# Is the steep slope due to the coupling or to slow electrons?

An electron in a polar semiconductor lowers its energy by emitting and reabsorbing virtual phonons. In second-order perturbation theory at zero temperature, the slope of this shift $\Delta(k)$ diverges as $k$ rises to $k_0$, where the electron can just emit a real phonon. Two explanations are proposed:

- **A:** the coupling, $|V_q|^2\propto1/q^2$, is strong for small phonon wavevectors $q$.
- **B:** the intermediate electron, with wavevector $\mathbf k-\mathbf q$, is almost at rest, which makes the energy denominator small.

**Problem.** Plan a calculation that decides between them.

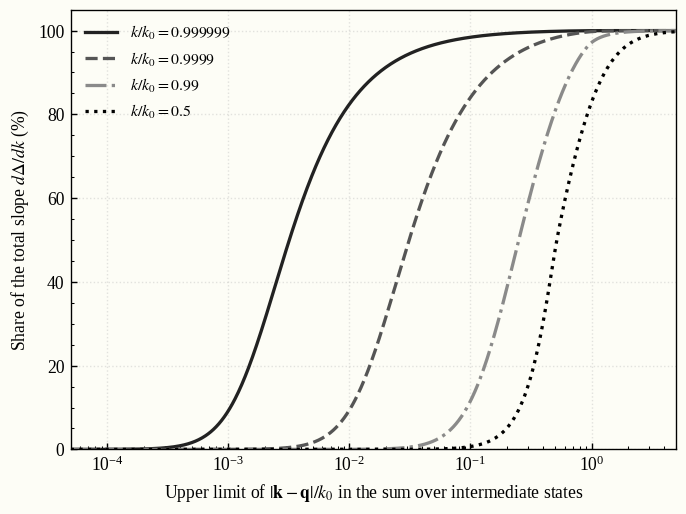

**Solution.**

*1. Locate the suspects.* Small $q$ means $|\mathbf k-\mathbf q|\approx k$. For the solid curve that is near $10^0$, on the plateau. Its climb lies far to the left, where $q\approx k_0$.

*2. Predict the growth.* Read where the dashed and solid curves cross 50 %, and call the ratio of the two positions $r$. A region of radius $z$ holds states in proportion to $z^3$, and the squared denominator weights them by $z^{-4}$. Under B, the slope should therefore grow by about $r$ from the dashed case to the solid one.

*3. Change only the coupling.* Replace $1/q^2$ by the constant $1/k_0^2$. Sum the slope directly, since the shift itself would now diverge at large $q$. A predicts that the divergence disappears; B predicts that it survives.

*4. Evaluate.* The flat coupling gives a slope of size $x/\sqrt{1-x^2}$, with $x=k/k_0$, in the same units as the original:

| $k/k_0$ | $1/q^2$ | flat |
|---|---|---|
| 0.5 | 0.215 | 0.577 |
| 0.9999 | 69.2 | 70.7 |
| 0.999999 | 705.5 | 707.1 |

Compare the growth between the last two rows with your $r$. The swap matters greatly at $0.5k_0$, yet hardly at all near threshold: B is right.

This has to be a calculation, not a measurement. At GaAs-like coupling, second order itself fails this close to $k_0$, and a self-consistent denominator removes the divergence there.